\section*{Stress voids in a bamboo aluminium line: solution key}

\textbf{Problem.} A passivated bamboo Al line of width $w=1\,\mu\mathrm{m}$ and thickness $h=0.5\,\mu\mathrm{m}$ has equal voids every $L=20\,\mu\mathrm{m}$. The voids appear together at $t=0$, when the metal is under uniform hydrostatic tension $\sigma_0$. The temperature is $T=500$ K. The volume $V$ of one void is listed below in attolitres ($1\,\mathrm{aL}=10^{-3}\,\mu\mathrm{m}^3$). The readings were made up for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{lccccc}
$t$ (ks) & 1 & 4 & 9 & 16 & 400 \\
$V$ (aL) & 1.7 & 3.2 & 4.9 & 6.6 & 13.2
\end{tabular}
\end{center}

The errors are independent, with standard uncertainty $u_V=0.1$ aL for the first four readings and $u_s=0.2$ aL for the last, which is taken as the saturated volume $V_s$. Dimensions and times are taken as free of error.

(a) Derive the growth law. (b) Infer $\sigma_0$, the stress diffusivity $\kappa$ and the atomic diffusivity $D$. (c) Propagate the errors. (d) Compare the growth rate with that of a void under a via in a wide plate.

\subsection*{(a) Growth law of the line [5 marks]}

Count tension as positive. Let $B$ be the modulus that links tension to the local volume fraction $\theta$ of added atoms, $\sigma=\sigma_0-B\theta$, and let $\Omega$ be the atomic volume. Atoms drift toward higher tension, with volume flux
\begin{equation}
j=\frac{D\Omega}{k_{\mathrm B}T}\frac{\partial\sigma}{\partial x}=\frac{\kappa}{B}\frac{\partial\sigma}{\partial x},\qquad \kappa=\frac{DB\Omega}{k_{\mathrm B}T}.
\end{equation}
Conservation, $\partial\theta/\partial t=-\partial j/\partial x$, gives
\begin{equation}
\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial^2\sigma}{\partial x^2}.
\end{equation}
The void surface is held at $\sigma=0$. Before neighbouring voids interact, the solution on one side is $\sigma=\sigma_0\,\mathrm{erf}\bigl(x/\sqrt{4\kappa t}\bigr)$, whose slope at the void is $\sigma_0/\sqrt{\pi\kappa t}$. With $A=wh$ and $\varepsilon=\sigma_0/B$, the flux into both sides integrates to
\begin{equation}
V=\int_0^t 2\varepsilon A\sqrt{\frac{\kappa}{\pi t'}}\,dt'=4\varepsilon A\sqrt{\frac{\kappa t}{\pi}}.
\end{equation}

For all times, expand $\sigma$ in sines that vanish at two neighbouring voids. The volume of atoms that the metal between them has taken up equals the volume of one void,
\begin{equation}
V=AL\varepsilon\left[1-\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}\,e^{-(2n+1)^2\pi^2\kappa t/L^2}\right].
\end{equation}
Hence $V_s=AL\varepsilon$: the void saturates at $\varepsilon$ times the metal volume that takes up its atoms, to first order in $\varepsilon$.

\subsection*{(b) Inversion [5 marks]}

Fit $V=b\sqrt t$ to the first four readings. Least squares with equal weights gives
\begin{equation}
b=\frac{\sum_i V_i\sqrt{t_i}}{\sum_i t_i}=1.64\ \mathrm{aL\,ks^{-1/2}}.
\end{equation}
All four residuals are smaller than $u_V$. The saturated volume gives the strain,
\begin{equation}
\varepsilon=\frac{V_s}{AL}=0.132\,\%.
\end{equation}
Setting $b=4\varepsilon A\sqrt{\kappa/\pi}$ and eliminating $\varepsilon$ gives
\begin{equation}
\kappa=\frac{\pi L^2}{16}\left(\frac{b}{V_s}\right)^2=1.21\ \mu\mathrm{m^2\,ks^{-1}}.
\end{equation}
The cross-section has cancelled.

To obtain $\sigma_0$, take the confinement as rigid and the stress as hydrostatic, so that $B$ is the bulk modulus. For a cubic crystal,
\begin{equation}
B=\frac{1}{3}C_{11}+\frac{2}{3}C_{12}=75.9\ \mathrm{GPa},
\end{equation}
from the compiled room-temperature values $C_{11}=106.75$ GPa and $C_{12}=60.41$ GPa (listed by Blaschke). The model uses this $B$ at the test temperature. Then
\begin{equation}
\sigma_0=B\varepsilon=100\ \mathrm{MPa}.
\end{equation}
With an assumed atomic volume $\Omega=0.017\ \mathrm{nm^3}$,
\begin{equation}
D=\frac{\kappa k_{\mathrm B}T}{B\Omega}=6.49\ \mathrm{nm^2\,s^{-1}}.
\end{equation}

\textit{Consistency.} With these parameters, the full series differs from the square-root law at 16 ks by less than $u_V$. At 400 ks it falls short of saturation by less than $u_s$. Both uses of the data therefore agree with the model.

The void volume $V$ is plotted against time on logarithmic axes, from the full series and from the square-root law, with $\kappa=1.21\ \mu\mathrm{m^2\,ks^{-1}}$, $\varepsilon=0.132\,\%$, $L=20\,\mu\mathrm{m}$, $w=1\,\mu\mathrm{m}$ and $h=0.5\,\mu\mathrm{m}$ held fixed. The first four readings lie along the common early part of the two curves, and the last lies on the plateau of the series. The square-root law crosses the level $V_s$ at 65 ks, where the full series is already bending toward saturation.

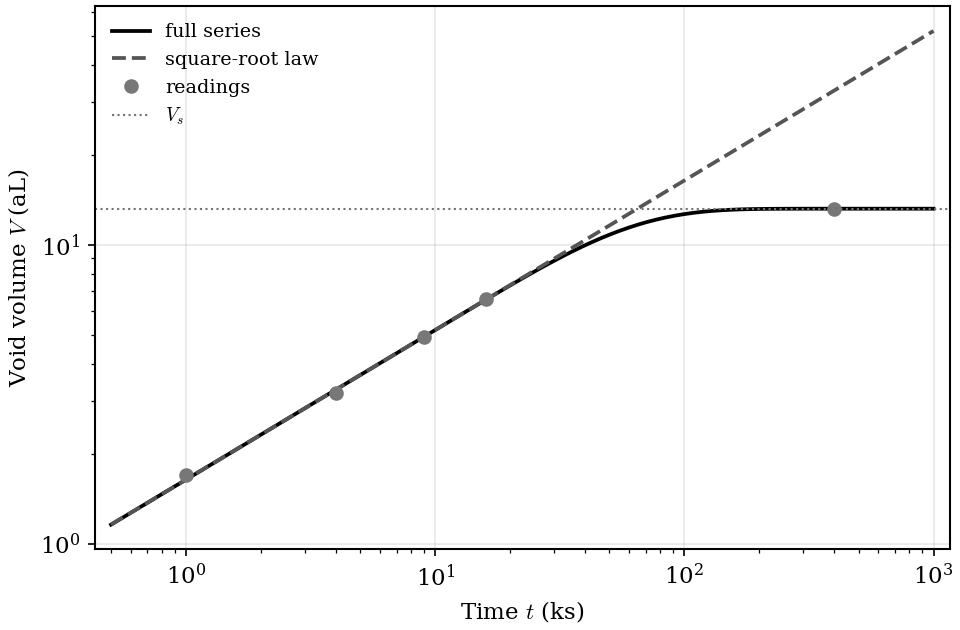

\subsection*{(c) Propagation of errors [5 marks]}

Since $b$ is linear in the readings,
\begin{equation}
u_b^2=\frac{\sum_i t_i\,u_V^2}{\left(\sum_i t_i\right)^2}=\frac{u_V^2}{\sum_i t_i}.
\end{equation}
Write $r_b=u_b/b=1.1\,\%$ and $r_s=u_s/V_s=1.5\,\%$. To first order,
\begin{equation}
\frac{\delta\varepsilon}{\varepsilon}=\frac{\delta V_s}{V_s},\qquad
\frac{\delta\kappa}{\kappa}=2\frac{\delta b}{b}-2\frac{\delta V_s}{V_s}.
\end{equation}
The errors of $b$ and $V_s$ are independent, so
\begin{equation}
\frac{u_\varepsilon}{\varepsilon}=r_s,\qquad \frac{u_\kappa}{\kappa}=2\sqrt{r_b^2+r_s^2}=3.8\,\%.
\end{equation}
With $B$, $\Omega$ and $T$ held fixed, the results are

\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Standard uncertainty \\
$\sigma_0$ (MPa) & 100 & 1.5 \\
$\kappa$ ($\mu\mathrm{m^2\,ks^{-1}}$) & 1.21 & 0.046 \\
$D$ ($\mathrm{nm^2\,s^{-1}}$) & 6.49 & 0.24
\end{tabular}
\end{center}

The shared reading $V_s$ correlates the errors of $\varepsilon$ and $\kappa$, with coefficient
\begin{equation}
-\frac{r_s}{\sqrt{r_b^2+r_s^2}}=-0.81.
\end{equation}
A scale error common to all volumes behaves differently: it cancels in $b/V_s$ and leaves $\kappa$ unchanged, but passes in full to $\varepsilon$ and $\sigma_0$.

\subsection*{(d) Wide plate under a via [5 marks]}

Let a plate have the same $h$, $\kappa$ and $\varepsilon$, and a cylindrical void through its thickness of fixed, assumed radius $a=0.6\,\mu\mathrm{m}$. The plate edge is taken as not yet reached by the diffusion field. With Laplace variable $p$ and $q=\sqrt{p/\kappa}$, the transformed radial equation gives
\begin{equation}
\left.\frac{\partial\hat\sigma}{\partial r}\right|_{a}=\frac{\sigma_0 q}{p}\frac{K_1(qa)}{K_0(qa)}
\simeq\frac{2\sigma_0}{ap}\,\frac{1}{\ln\bigl(4\kappa/pa^2\bigr)-2\gamma},\qquad qa\to0,
\end{equation}
where $K_0$ and $K_1$ are modified Bessel functions and $\gamma=0.577$ is Euler's constant. Put $M=\ln(4\kappa t/a^2)-2\gamma$ and expand in $1/M$. The inverse transforms of $1/p$, $\ln(pt)/p$ and $\ln^2(pt)/p$, taken at time $t$, are $1$, $-\gamma$ and $\gamma^2-\pi^2/6$. Therefore
\begin{equation}
\left.\frac{\partial\sigma}{\partial r}\right|_a=\frac{2\sigma_0}{a}\left[\frac1M-\frac{\gamma}{M^2}+\frac{\gamma^2-\pi^2/6}{M^3}+\dots\right]
=\frac{2\sigma_0}{a\Lambda}\left[1-\frac{\pi^2}{6\Lambda^2}+\dots\right],
\end{equation}
with $\Lambda=M+\gamma$. Multiplying the leading term by $2\pi ah\,\kappa/B$ gives the long-time rate
\begin{equation}
\frac{dV}{dt}=\frac{4\pi h\kappa\varepsilon}{\Lambda},\qquad \Lambda=\ln\frac{4\kappa t}{a^2}-\gamma.
\end{equation}
A closed plate of finite size also saturates at $\varepsilon$ times its metal volume, by conservation.

Dividing by the line's rate $2\varepsilon A\sqrt{\kappa/\pi t}$ gives
\begin{equation}
R=\frac{2\pi\sqrt{\pi\kappa t}}{w\Lambda},\qquad
\frac{u_R}{R}=\left|\frac12-\frac1\Lambda\right|\frac{u_\kappa}{\kappa}.
\end{equation}
The strain and the thickness cancel. At $t=16$ ks, $\Lambda=4.80$ and $R=10.2$, with a relative data error of 1.1\,\%. The next term of the expansion lowers $R$ by 7.2\,\%, which exceeds the data error. In this model the void in the plate thus grows faster than the one in the line, because it sends atoms out into a widening disc instead of two strips of fixed width.